\section{Balanced plate speeds in planetary double-side lapping}

A wafer point can slide against the upper and the lower lapping plate at different speeds when the plates turn at different rates. Two opposite carrier positions suffice to find the plate rates that make the mean-square sliding speeds on the two faces equal.

\subsection{Premises and conventions}

Both plates are flat and turn about one vertical machine axis, the upper at rate $\omega_t$ and the lower at rate $\omega_b\neq\omega_t$. The carrier centre orbits this axis at radius $e$ and rate $\Omega_c$. The carrier spins about its own centre at rate $\omega_c$. All rates are constant, are measured in the laboratory frame, and are positive when counterclockwise as seen from above. In particular, $\omega_c$ is the absolute spin, not the spin relative to the orbiting arm.

The wafer does not turn in its pocket. A wafer point therefore keeps its distance $p$ from the carrier centre, and we take $0\le p<e$. The wafer is rigid and stays horizontal, so the points directly above each other on its two faces have the same velocity.

\subsection{The two-position model}

Let $\theta$ be the angle from the outward radius through the carrier centre to the line from the carrier centre to the wafer point. The model keeps two positions with equal weight:
\begin{itemize}
\item $\theta=0$: the point lies at radius $e+p$ from the machine axis.
\item $\theta=\pi$: the point lies at radius $e-p$.
\end{itemize}
In both positions all velocities are tangential. The point moves at $\Omega_c e\pm\omega_c p$, and a plate with rate $\omega$ moves beneath or above it at $\omega(e\pm p)$. Subtraction gives the sliding velocities
\begin{equation}
v_\pm(\omega)=(\Omega_c-\omega)e\pm(\omega_c-\omega)p .
\end{equation}
The cross terms of the two squares cancel in the mean:
\begin{equation}
M(\omega)=\frac{v_+^2+v_-^2}{2}=(\Omega_c-\omega)^2e^2+(\omega_c-\omega)^2p^2 .
\end{equation}
The difference between the two faces factorises:
\begin{equation}
M(\omega_t)-M(\omega_b)=(\omega_t-\omega_b)\left[(\omega_t+\omega_b)(e^2+p^2)-2(\Omega_c e^2+\omega_c p^2)\right].
\end{equation}
Since the plate rates are unequal, the faces are balanced if and only if the square bracket vanishes:
\begin{equation}
\omega_t+\omega_b=S(p),\qquad S(p)=\frac{2(\Omega_c e^2+\omega_c p^2)}{e^2+p^2}.
\end{equation}
Half the plate-rate sum must equal the average of orbit rate and spin rate, weighted by $e^2$ and $p^2$. The condition fixes the sum of the plate rates and leaves their nonzero difference free.

\subsection{Numbers for an off-centre wafer}

Take one wafer of diameter $D=300\,\mathrm{mm}$ in each carrier. The other inputs are assumed values for a model machine: orbit radius $e=450\,\mathrm{mm}$, wafer-centre offset $d=60\,\mathrm{mm}$ from the carrier centre, $\Omega_c=0.4\,\mathrm{rad\,s^{-1}}$, $\omega_c=-1.2\,\mathrm{rad\,s^{-1}}$ and $\omega_t=-2\,\mathrm{rad\,s^{-1}}$.

Two wafer points are followed. The wafer centre has $p_1=d=60\,\mathrm{mm}$. The edge point farthest from the carrier centre has $p_2=d+D/2=210\,\mathrm{mm}$. Their balance sums are
\begin{equation}
S(p_1)=0.744\,\mathrm{rad\,s^{-1}},\qquad S(p_2)=0.228\,\mathrm{rad\,s^{-1}} .
\end{equation}
To balance the wafer centre, set the lower plate to $\omega_b=S(p_1)-\omega_t=2.74\,\mathrm{rad\,s^{-1}}$. The two positions then give the following values.

\begin{center}
\begin{tabular}{llrrr}
Point & Plate & $v_+$ (m/s) & $v_-$ (m/s) & $M$ (m$^2$/s$^2$)\\
\hline
Wafer centre & upper & $1.128$ & $1.032$ & $1.169$\\
Wafer centre & lower & $-1.291$ & $-0.8182$ & $1.169$\\
Far edge & upper & $1.248$ & $0.9120$ & $1.195$\\
Far edge & lower & $-1.883$ & $-0.2266$ & $1.799$\\
\end{tabular}
\end{center}

The mean squares agree at the wafer centre. At the far edge the lower face has the larger mean square, so this setting does not balance both points.

\subsection{When one setting balances both points}

For any two distances, subtraction of the balance sums gives
\begin{equation}
S(p_2)-S(p_1)=\frac{2(\omega_c-\Omega_c)e^2(p_2^2-p_1^2)}{(e^2+p_1^2)(e^2+p_2^2)} .
\end{equation}
For $p_1\neq p_2$ and $e>0$ this vanishes if and only if $\omega_c=\Omega_c$. Two points at different distances thus already prove that a common setting with unequal plate rates requires equal orbit and spin rates. Conversely, $\omega_c=\Omega_c$ makes $S(p)=2\Omega_c$ for every $p$.

\subsection{Comparison with continuous motion}

At a general angle, the orbital and spin parts of the sliding velocity have magnitudes $|\Omega_c-\omega|e$ and $|\omega_c-\omega|p$. With their signs retained, the directions of the two parts differ by $\theta$. The squared sliding speed is therefore
\begin{equation}
v^2(\theta)=M(\omega)+2(\Omega_c-\omega)(\omega_c-\omega)ep\cos\theta .
\end{equation}
The angle changes at the rate $\omega_c-\Omega_c$. There are two cases.

\textbf{Unequal orbit and spin rates.} Over a whole number of relative turns, $\cos\theta$ has zero mean. The time average of $v^2$ is then $M(\omega)$, the same expression as in the two-position model. The balance condition is identical.

\textbf{Equal orbit and spin rates.} Now $\theta$ stays fixed, so the time average does not remove the cosine. Instead,
\begin{equation}
v^2=(\Omega_c-\omega)^2\left(e^2+p^2+2ep\cos\theta\right).
\end{equation}
The second factor is common to both faces and is at least $(e-p)^2>0$. For unequal plate rates, the faces are balanced if and only if $\omega_t+\omega_b=2\Omega_c$, which again agrees with $S(p)$. The speeds are then equal at every instant.

The agreement between model and continuous motion concerns the mean square. The mean speed, which sets the sliding path length, is a different average. Balance the far edge with $\omega_b=S(p_2)-\omega_t=2.23\,\mathrm{rad\,s^{-1}}$ and average $\sqrt{v^2(\theta)}$ over a full turn of $\theta$. The mean speeds are $1.087\,\mathrm{m\,s^{-1}}$ on the upper face and $0.9897\,\mathrm{m\,s^{-1}}$ on the lower face. Equal mean squares therefore do not imply equal path lengths.

\subsection{One setting for the wafer average}

For $\omega_c\neq\Omega_c$, a single setting can still balance the mean square averaged over the wafer area. Since $M(\omega)$ is linear in $p^2$, it suffices to replace $p^2$ by its area mean. With $r$ and $\phi$ as polar coordinates about the wafer centre, $\phi$ being measured from the direction of the offset,
\begin{equation}
p_*^2=\frac{4}{\pi D^2}\int_0^{D/2}\!\!\int_0^{2\pi}\left(d^2+r^2+2dr\cos\phi\right)r\,d\phi\,dr=d^2+\frac{D^2}{8}.
\end{equation}
In the model machine $p_*=122\,\mathrm{mm}$. The required sum is $S(p_*)=0.581\,\mathrm{rad\,s^{-1}}$, which gives $\omega_b=2.58\,\mathrm{rad\,s^{-1}}$ for the same upper-plate rate.

With this setting, the difference at an individual point is
\begin{equation}
M(\omega_t)-M(\omega_b)=(\omega_t-\omega_b)(e^2+p^2)\left[S(p_*)-S(p)\right].
\end{equation}
It vanishes at $p=p_*$ and has opposite signs for smaller and larger $p$, because $S(p)$ is monotonic when $\omega_c\neq\Omega_c$. The area average is balanced because these local differences cancel over the wafer.

The upper and lower faces are compared in the figure by their mean-square sliding speeds $M$ at each distance $p$ from the carrier centre, with $e=450\,\mathrm{mm}$, $\Omega_c=0.4\,\mathrm{rad\,s^{-1}}$, $\omega_c=-1.2\,\mathrm{rad\,s^{-1}}$, $\omega_t=-2\,\mathrm{rad\,s^{-1}}$ and the area-balanced $\omega_b=2.58\,\mathrm{rad\,s^{-1}}$ held fixed. The lower face has the smaller mean square for $p<p_*$ and the larger one for $p>p_*$. Its value rises strongly with $p$, while that of the upper face hardly changes.

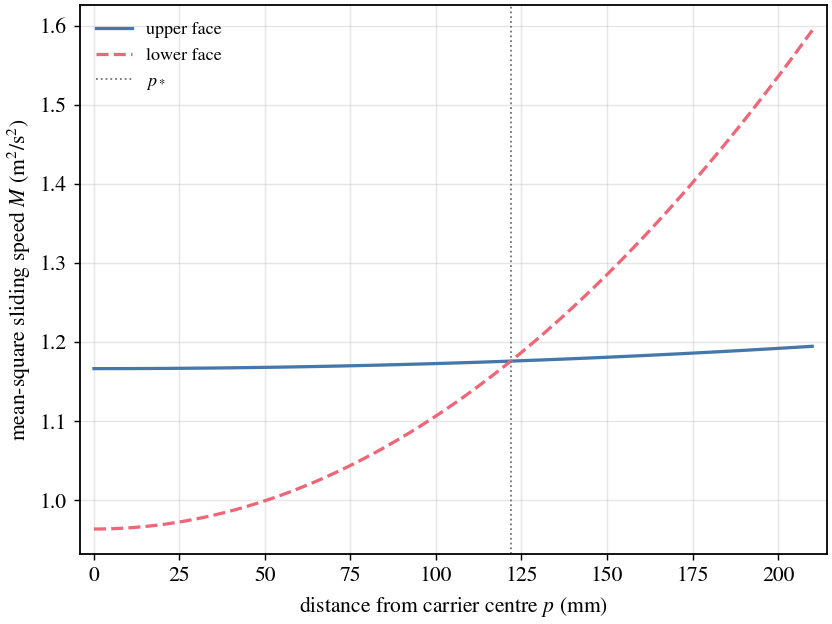

